\section*{The wide-band resonant level after sudden coupling}

\paragraph{On the premises.}
A single fermionic level of energy $\varepsilon$ is coupled at $t=0$ to a reservoir of non-interacting fermions. For $t>0$ the Hamiltonian is
\begin{equation}
H=\varepsilon\, d^\dagger d+\sum_k\omega_k c_k^\dagger c_k+\sum_k\left(V_k d^\dagger c_k+V_k^* c_k^\dagger d\right).
\end{equation}
Energies are measured from the chemical potential of the reservoir, and $\hbar=k_B=1$ until units are restored in the last problem. The initial state is a product. The level is filled with probability $n_0$ and empty otherwise, and the reservoir is thermal at temperature $T$, so that $\langle c_k^\dagger c_q\rangle=\delta_{kq}f(\omega_k)$ with $f(\omega)=1/(e^{\omega/T}+1)$. The reservoir has a continuous spectrum, and the coupling is specified by
\begin{equation}
\Gamma(\omega)=2\pi\sum_k|V_k|^2\delta(\omega-\omega_k)=\Gamma\,\frac{W^2}{\omega^2+W^2}.
\end{equation}
The wide-band limit is $W\to\infty$ at fixed $t>0$, $\Gamma$, $\varepsilon$ and $T$. These premises set the range of validity; no condition is placed on the size of $\Gamma$ relative to $\varepsilon$ or $T$. The quantity sought is $n(t)=\langle d^\dagger(t)d(t)\rangle$. Energy integrals without limits run over the whole real axis.

\subsection*{Problem 1. At the factor one half in the damping}
Eliminate the reservoir from the Heisenberg equations and find $d(t)$ in the wide-band limit.

\paragraph{Solution.}
The equations are $i\dot d=\varepsilon d+\sum_kV_kc_k$ and $i\dot c_k=\omega_kc_k+V_k^*d$. The second integrates to
\begin{equation}
c_k(t)=e^{-i\omega_kt}c_k(0)-iV_k^*\int_0^te^{-i\omega_k(t-s)}d(s)\,ds .
\end{equation}
Insert this in the first and write $\xi(t)=\sum_kV_ke^{-i\omega_kt}c_k(0)$:
\begin{equation}
\dot d=-i\varepsilon d-i\xi(t)-\int_0^tB(t-s)\,d(s)\,ds ,
\end{equation}
\begin{equation}
B(\tau)=\int\frac{d\omega}{2\pi}\,\Gamma(\omega)e^{-i\omega\tau}=\frac{\Gamma W}{2}e^{-W|\tau|}.
\end{equation}
The function $B$ has area $\Gamma$ and shrinks onto $\tau=0$ as $W$ grows. The integral over the past covers the side $\tau>0$, which holds half of that area. The limit is therefore $\dot d=-(\Gamma/2+i\varepsilon)d-i\xi$, with the solution
\begin{equation}\label{rl:d}
d(t)=e^{-(\Gamma/2+i\varepsilon)t}d(0)-i\sum_kV_ke^{-i\omega_kt}A(\omega_k,t)\,c_k(0),
\end{equation}
where
\begin{equation}\label{rl:A}
A(\omega,t)=\int_0^te^{-as}ds=\frac{1-e^{-at}}{a},\qquad a=\frac{\Gamma}{2}+i(\varepsilon-\omega).
\end{equation}
The damping term is now local in time. The temperature has not yet appeared: it enters through the correlations of $\xi$.

\subsection*{Problem 2. At the step from amplitude to occupation}
Find $n(t)$ as an energy integral and derive the differential equation that it obeys.

\paragraph{Solution.}
In the initial product state $\langle d^\dagger(0)c_k(0)\rangle=0$, so the two parts of \eqref{rl:d} do not interfere:
\begin{equation}\label{rl:n}
n(t)=n_0e^{-\Gamma t}+\frac{\Gamma}{2\pi}\int f(\omega)\,|A(\omega,t)|^2\,d\omega .
\end{equation}
Equation \eqref{rl:A} gives $\partial_tA=1-aA$. Since $a+a^*=\Gamma$, it follows that
\begin{equation}
\partial_t|A|^2=2\,\mathrm{Re}\,A-\Gamma|A|^2 .
\end{equation}
On differentiating \eqref{rl:n}, the term $-\Gamma|A|^2$ joins the derivative of $n_0e^{-\Gamma t}$ to make $-\Gamma n$. The result is
\begin{equation}\label{rl:eom}
\boxed{\;\frac{dn}{dt}=-\Gamma n+\frac{\Gamma}{\pi}\int f(\omega)\,\mathrm{Re}\,\frac{1-e^{-[\Gamma/2+i(\varepsilon-\omega)]t}}{\Gamma/2+i(\varepsilon-\omega)}\,d\omega\;}
\end{equation}
The loss rate of the occupation is twice the damping rate of the amplitude. The source term is independent of $n$ and depends on the time elapsed since the coupling began.

\emph{Note on convergence.} At large $|\omega|$,
\begin{equation}
\mathrm{Re}\,A=e^{-\Gamma t/2}\,\frac{\sin(\omega-\varepsilon)t}{\omega-\varepsilon}+O(\omega^{-2}).
\end{equation}
Because $f\to1$ deep in the Fermi sea, the integral in \eqref{rl:eom} converges through oscillation. By Dirichlet's test the convergence is uniform on every closed, bounded interval of positive times. This justifies the differentiation under the integral for $t>0$. The point $t=0$ is treated in Problem 4.

\subsection*{Problem 3. At the width of the Lorentzian}
Find the steady occupation $n_\infty$ and evaluate it at $T=0$.

\paragraph{Solution.}
Written out, the weight in \eqref{rl:n} is
\begin{equation}
|A|^2=\frac{1-2e^{-\Gamma t/2}\cos(\omega-\varepsilon)t+e^{-\Gamma t}}{(\omega-\varepsilon)^2+\Gamma^2/4}.
\end{equation}
The two time-dependent terms are bounded by $2e^{-\Gamma t/2}+e^{-\Gamma t}$ times an integrable function of $\omega$, so their contribution vanishes as $t\to\infty$. What remains is
\begin{equation}\label{rl:ss}
n_\infty=\int f(\omega)\,\frac{1}{\pi}\,\frac{\Gamma/2}{(\omega-\varepsilon)^2+\Gamma^2/4}\,d\omega .
\end{equation}
This is the Fermi function averaged over a normalised Lorentzian of half width $\Gamma/2$ at half maximum, and it is independent of $n_0$. At $T=0$ the integral stops at $\omega=0$:
\begin{equation}
n_\infty=\frac12-\frac1\pi\arctan\frac{2\varepsilon}{\Gamma}.
\end{equation}
For $\varepsilon\gg\Gamma$ this approaches $\Gamma/(2\pi\varepsilon)$, although $f(\varepsilon)=0$. A level above the chemical potential is partly filled because the tail of its Lorentzian overlaps the Fermi sea.

\subsection*{Problem 4. At the word ``memory''}
Carry out the energy integral in \eqref{rl:eom}, identify a memory kernel, and solve for $n(t)$. What is the initial slope?

\paragraph{Solution.}
Split $f$ into the constant $1/2$ and the odd function $f-1/2$, and use
\begin{equation}
\mathrm{Re}\,A=\int_0^te^{-\Gamma s/2}\cos[(\omega-\varepsilon)s]\,ds .
\end{equation}
For the constant part, note that $A$ is the Fourier transform of a function of $s$ that jumps from $0$ to $1$ at $s=0$. Fourier inversion returns the midpoint of the jump, so $\int\mathrm{Re}\,A\,d\omega=\pi$ for $t>0$. The constant part thus contributes $\Gamma/2$ to the source.

The odd part selects $\sin\omega s\,\sin\varepsilon s$ from the cosine. Insert a factor $e^{-\eta|\omega|}$, let $\eta\to0^+$, and expand $f$ in powers of $e^{-\omega/T}$ for $\omega>0$. For $s>0$ this gives
\begin{equation}\label{rl:sine}
\begin{aligned}
\int\left(f-\tfrac12\right)\sin\omega s\,d\omega
&=-\frac1s+2\int_0^\infty f\sin\omega s\,d\omega\\
&=-\frac1s+2\sum_{j=1}^\infty\frac{(-1)^{j+1}s}{s^2+j^2/T^2}
=-\frac{\pi T}{\sinh\pi Ts}.
\end{aligned}
\end{equation}
The last step is the partial fraction expansion of $1/\sinh$. The factor $\sin\varepsilon s$ cancels the pole at $s=0$, and \eqref{rl:eom} becomes
\begin{equation}\label{rl:time}
\frac{dn}{dt}=-\Gamma\left(n-\frac12\right)-\Gamma\int_0^tK(s)\,ds ,
\end{equation}
\begin{equation}\label{rl:K}
K(s)=e^{-\Gamma s/2}\kappa(s),\qquad \kappa(s)=\frac{T\sin\varepsilon s}{\sinh\pi Ts}.
\end{equation}
We call $K$ the memory kernel: $-\Gamma K(s)\,ds$ is the contribution to the source from reservoir correlations across a time lag $s$. Multiplying \eqref{rl:time} by $e^{\Gamma t}$, integrating, and exchanging the two time integrals gives
\begin{equation}\label{rl:sol}
n(t)=\frac12+\left(n_0-\frac12\right)e^{-\Gamma t}-\int_0^tK(s)\left[1-e^{-\Gamma(t-s)}\right]ds .
\end{equation}
The whole transient is now one integral of a smooth function over a finite interval.

\emph{Note on the initial slope.} Equation \eqref{rl:time} gives $\dot n(0^+)=\Gamma(1/2-n_0)$ for every $\varepsilon$ and $T$. At finite $W$ the slope is $2\,\mathrm{Im}\sum_kV_k\langle d^\dagger c_k\rangle$, which vanishes in the initial state. For $n_0\ne1/2$ the limits $t\to0$ and $W\to\infty$ of the slope therefore do not commute.

\emph{Note on resonance.} At $\varepsilon=0$ the kernel vanishes, and $n$ relaxes to $1/2$ as a single exponential at every temperature. A test of memory through $n(t)$ thus requires $\varepsilon\ne0$, which is assumed from here on.

\subsection*{Problem 5. At the rate $\Gamma/2+\pi T$}
For $T>0$, resolve $K$ and $n$ into exponentials. Does the occupation relax at the same rate as the kernel?

\paragraph{Solution.}
The geometric series $1/\sinh x=2\sum_{j\ge0}e^{-(2j+1)x}$ gives
\begin{equation}\label{rl:modes}
K(s)=2T\sum_{j=0}^\infty\mathrm{Im}\,e^{-\lambda_js},\qquad
\lambda_j=\frac\Gamma2+(2j+1)\pi T-i\varepsilon .
\end{equation}
For $\pi Ts\gg1$ the first term dominates:
\begin{equation}\label{rl:gamma}
K(s)\simeq2T\,e^{-\gamma s}\sin\varepsilon s,\qquad \gamma=\frac\Gamma2+\pi T .
\end{equation}
The part $\Gamma/2$ is the damping of the level amplitude. The part $\pi T$ is the decay rate of the reservoir correlation \eqref{rl:sine}.

Each term of \eqref{rl:modes} is bounded by $2T|\varepsilon|s\,e^{-s\,\mathrm{Re}\lambda_j}$. The integrals of these bounds have a finite sum, so the series may be integrated term by term. Equation \eqref{rl:time} gives $n_\infty=1/2-\int_0^\infty K\,ds$. The digamma function $\psi$ obeys $\mathrm{Im}\,\psi(x+iy)=\sum_{j\ge0}y/[(j+x)^2+y^2]$, so \eqref{rl:ss} takes the closed form
\begin{equation}\label{rl:psi}
n_\infty=\frac12-\frac1\pi\,\mathrm{Im}\,\psi\!\left(\frac12+\frac{\Gamma/2+i\varepsilon}{2\pi T}\right).
\end{equation}
Subtracting $n_\infty$ from \eqref{rl:sol} leaves
\begin{equation}\label{rl:split}
n-n_\infty=\left(n_0-\tfrac12\right)e^{-\Gamma t}+\int_t^\infty K\,ds+e^{-\Gamma t}\int_0^tK\,e^{\Gamma s}ds .
\end{equation}
The mode $e^{-\lambda_js}$ contributes $e^{-\lambda_jt}/\lambda_j$ to the second term and $(e^{-\Gamma t}-e^{-\lambda_jt})/(\lambda_j-\Gamma)$ to the third. Collecting equal exponentials,
\begin{equation}\label{rl:poles}
n(t)=n_\infty+Ce^{-\Gamma t}-2T\Gamma\sum_{j=0}^\infty\mathrm{Im}\,\frac{e^{-\lambda_jt}}{\lambda_j(\lambda_j-\Gamma)},
\end{equation}
\begin{equation}\label{rl:C}
C=n_0-\frac12+\frac1\pi\,\mathrm{Im}\,\psi\!\left(\frac12+\frac{-\Gamma/2+i\varepsilon}{2\pi T}\right).
\end{equation}
No denominator vanishes, because $\mathrm{Im}\,\lambda_j=-\varepsilon\ne0$.

\emph{Note on the two rates.} The occupation contains the rate $\Gamma$ as well as the memory rate $\gamma$, and the two are equal at
\begin{equation}\label{rl:Tstar}
T_*=\frac{\Gamma}{2\pi}.
\end{equation}
Below $T_*$ the late approach to $n_\infty$ is an oscillation of angular frequency $|\varepsilon|$ with envelope $e^{-\gamma t}$, independent of $n_0$. Above $T_*$ the memory dies first, and the late approach is $Ce^{-\Gamma t}$, provided $C\ne0$.

\subsection*{Problem 6. At the prefactor $1/t$}
Find the kernel and the long-time form of $n(t)$ at $T=0$.

\paragraph{Solution.}
The spacing $2\pi T$ of the rates in \eqref{rl:modes} closes as $T\to0$, so the first term no longer dominates. Take the limit in \eqref{rl:K} instead:
\begin{equation}
K(s)=e^{-\Gamma s/2}\,\frac{\sin\varepsilon s}{\pi s}=\mathrm{Im}\,\frac{e^{-\lambda s}}{\pi s},\qquad\lambda=\frac\Gamma2-i\varepsilon .
\end{equation}
The factor $1/s$ is the sine transform of the sharp Fermi edge, the term $-1/s$ in \eqref{rl:sine}.

Now use \eqref{rl:split}. Integration by parts turns its second term into $\mathrm{Im}[e^{-\lambda t}/(\pi t\lambda)]$, with a remainder of order $e^{-\Gamma t/2}/t^2$. In the third term, the range $s<t/2$ contributes $O(e^{-3\Gamma t/4})$, since $\kappa$ is bounded. Integration by parts over the remaining range gives $\mathrm{Im}[e^{-\lambda t}/(\pi t(\Gamma-\lambda))]$, again with a remainder of order $e^{-\Gamma t/2}/t^2$. Since $\Gamma-\lambda=\lambda^*$ and $1/\lambda+1/\lambda^*=\Gamma/|\lambda|^2$,
\begin{equation}
n(t)-n_\infty=\frac{\Gamma}{\pi(\varepsilon^2+\Gamma^2/4)}\,\frac{e^{-\Gamma t/2}\sin\varepsilon t}{t}+O\!\left(\frac{e^{-\Gamma t/2}}{t^2}\right).
\end{equation}
At zero temperature both the kernel and the occupation carry the envelope $e^{-\Gamma t/2}/t$.

\emph{Note on the crossover.} The kernel at temperature $T$ is the zero-temperature kernel times $\pi Ts/\sinh\pi Ts$. The $1/s$ form therefore holds for $s\ll1/(\pi T)$ and gives way to \eqref{rl:gamma} for $s\gg1/(\pi T)$.

\subsection*{Problem 7. At the comparison with diagrams}
Find the sum of all diagrams of order $m$ in the bare hybridisation expansion of $n(t)$, and bound the error of stopping at order $M$.

\paragraph{Solution.}
Expand the forward and backward evolution operators in the tunnelling term and trace out the reservoir. Wick's theorem joins $2m$ tunnelling vertices into $m$ hybridisation lines, each proportional to $\Gamma$. The sum of all diagrams with $m$ lines is thus the term $n^{(m)}\propto\Gamma^m$ of the Taylor series at fixed $t$, $\varepsilon$ and $T$. As $\kappa$ is independent of $\Gamma$, the whole dependence on $\Gamma$ in \eqref{rl:sol} lies in three exponentials:
\begin{equation}\label{rl:three}
n=\frac12+\left(n_0-\frac12\right)e^{-\Gamma t}+\int_0^t\kappa(s)\left[e^{-\Gamma(t-s/2)}-e^{-\Gamma s/2}\right]ds .
\end{equation}
Hence $n^{(0)}=n_0$ and, for $m\ge1$,
\begin{equation}\label{rl:order}
n^{(m)}=\frac{(-\Gamma)^m}{m!}\left\{\left(n_0-\frac12\right)t^m+\int_0^t\kappa(s)\left[\left(t-\frac s2\right)^m-\left(\frac s2\right)^m\right]ds\right\}.
\end{equation}
A diagrammatic calculation can be checked against this formula one order at a time.

For the bound, $|\sin\varepsilon s|\le|\varepsilon|s$ and $\sinh\pi Ts\ge\pi Ts$ give $|\kappa|\le|\varepsilon|/\pi$. Differentiate the square bracket in \eqref{rl:three} $M+1$ times with respect to $\Gamma$. For $\Gamma\ge0$ the result is a difference of two numbers of equal sign, each at most $t^{M+1}$ in size. With $|n_0-1/2|\le1/2$, Lagrange's form of the remainder gives
\begin{equation}\label{rl:bound}
\left|n-\sum_{m=0}^Mn^{(m)}\right|\le\left(\frac12+\frac{|\varepsilon|t}{\pi}\right)\frac{(\Gamma t)^{M+1}}{(M+1)!}.
\end{equation}
The series converges at every finite time and every temperature, including $T=0$.

\emph{Note on the golden rule.} The first-order slope is $\dot n^{(1)}=-\Gamma(n_0-1/2+\int_0^t\kappa\,ds)$. Inverting the sine transform \eqref{rl:sine} gives $\int_0^\infty\kappa\,ds=1/2-f(\varepsilon)$, so this slope tends to $\Gamma[f(\varepsilon)-n_0]$. The corresponding rate equation,
\begin{equation}\label{rl:rate}
\dot n=\Gamma f(\varepsilon)(1-n)-\Gamma[1-f(\varepsilon)]\,n=\Gamma[f(\varepsilon)-n],
\end{equation}
follows from \eqref{rl:time} by two replacements. Extending the upper limit to infinity removes the memory, and replacing $K$ by $\kappa$ removes the Lorentzian broadening.

\subsection*{Problem 8. At a phosphorus donor in silicon}
Model the donor by one spin orbital, which is either empty (ionised donor) or filled (neutral donor). The opposite spin state, higher orbitals and phonons are excluded by assumption, so the model has no interaction term. A gate suddenly opens the tunnel barrier to a wide-band electron reservoir while the donor is empty, $n_0=0$. Take an assumed width $\Gamma=0.05$ meV and an assumed level energy $\varepsilon=0.1$ meV above the chemical potential. All numbers below belong to this model.

For reservoir temperatures $T_1=0.05$ K and $T_2=0.3$ K, find the time scales and the transient, and compare with the rate equation. Then tabulate the diagrammatic partial sums at $T_1$ and $t=\hbar/\Gamma$.

\paragraph{Solution.}
Units are restored by $t\to t/\hbar$ and $T\to k_BT$. The loss time is $\hbar/\Gamma=13.2$ ps, and the memory oscillates with period $2\pi\hbar/\varepsilon=41.4$ ps. By \eqref{rl:Tstar} the crossover temperature is $\Gamma/(2\pi k_B)=0.0923$ K, which lies between $T_1$ and $T_2$.

At $T_1$ the memory time is $\hbar/\gamma=17.1$ ps. It exceeds the loss time, so the donor occupation ends in a damped oscillation. At $T_2$ the memory time is 6.20 ps, shorter than the loss time. There \eqref{rl:poles} ends in $Ce^{-\Gamma t/\hbar}$, with $C=0.0828$ from \eqref{rl:C}.

Equations \eqref{rl:sol} and \eqref{rl:psi} give the occupations:
\begin{center}
\begin{tabular}{cccc}
$\Gamma t/\hbar$ & $t$ (ps) & $n$ at $T_1$ & $n$ at $T_2$\\
\hline
$1/2$ & 6.58 & 0.1362 & 0.1372\\
$1$ & 13.2 & 0.1392 & 0.1487\\
$2$ & 26.3 & 0.0842 & 0.1190\\
$4$ & 52.7 & 0.0818 & 0.1084\\
$\infty$ & $\infty$ & 0.0784 & 0.1068
\end{tabular}
\end{center}
The rate equation \eqref{rl:rate} gives $n=f(\varepsilon)(1-e^{-\Gamma t/\hbar})$, which stays below $f(\varepsilon)$. This ceiling is 0.0205 at $T_2$ and smaller at $T_1$, so it lies below every occupation in the table.

\emph{Note on the overshoot.} At both temperatures the occupation at $t=\hbar/\Gamma$ exceeds its steady value. To locate the maximum, differentiate \eqref{rl:sol} with $n_0=0$, again writing $\hbar=1$:
\begin{equation}
\dot n=\Gamma e^{-\Gamma t}\left[\frac12-\int_0^tK(s)\,e^{\Gamma s}ds\right].
\end{equation}
The kernel is positive during the first half period, so the bracket falls monotonically there, and a zero in that interval is the first maximum of $n$. At $T_1$ the zero lies at $t=9.78$ ps. The occupation there is 0.147, which is 1.87 times its steady value. Any equation $\dot n=p-qn$ with constant $p$ and $q$ has monotonic solutions, so no choice of constant filling and emptying rates reproduces this transient.

Compared with the rate equation \eqref{rl:rate}, which at $T_2$ rises monotonically towards $f(\varepsilon)=0.0205$, the exact occupation \eqref{rl:sol} rises much faster and overshoots a higher steady value. The figure shows both against $\Gamma t/\hbar$ for $n_0=0$, $\Gamma=0.05$ meV and $\varepsilon=0.1$ meV. At $T_1=0.05$ K, below $T_*$, the exact curve ends in a damped oscillation about $n_\infty$, while at $T_2=0.3$ K, above $T_*$, it settles from above.

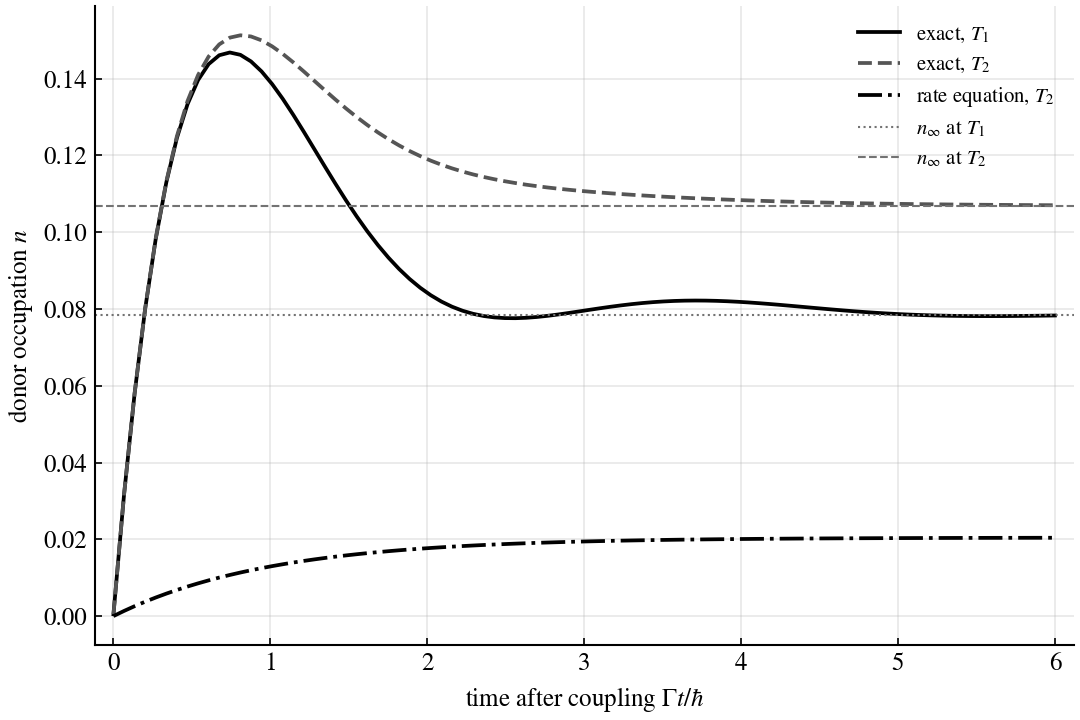

\emph{Note on the orders.} At $T_1$ and $t=\hbar/\Gamma$ the full result is $n=0.139233$. The partial sums of \eqref{rl:order}, their distance from this value, and the bound \eqref{rl:bound} are:
\begin{center}
\begin{tabular}{cccc}
$M$ & partial sum & absolute error & bound\\
\hline
1 & 0.214859 & 0.075626 & 0.568310\\
2 & 0.107430 & 0.031803 & 0.189437\\
4 & 0.137055 & 0.002177 & 0.009472\\
6 & 0.139171 & 0.000061 & 0.000226
\end{tabular}
\end{center}
Each error lies within its bound. The diagrams with up to six hybridisation lines give the occupation of the model donor, 13.2 ps after the barrier opens, with a relative error of 0.044 percent.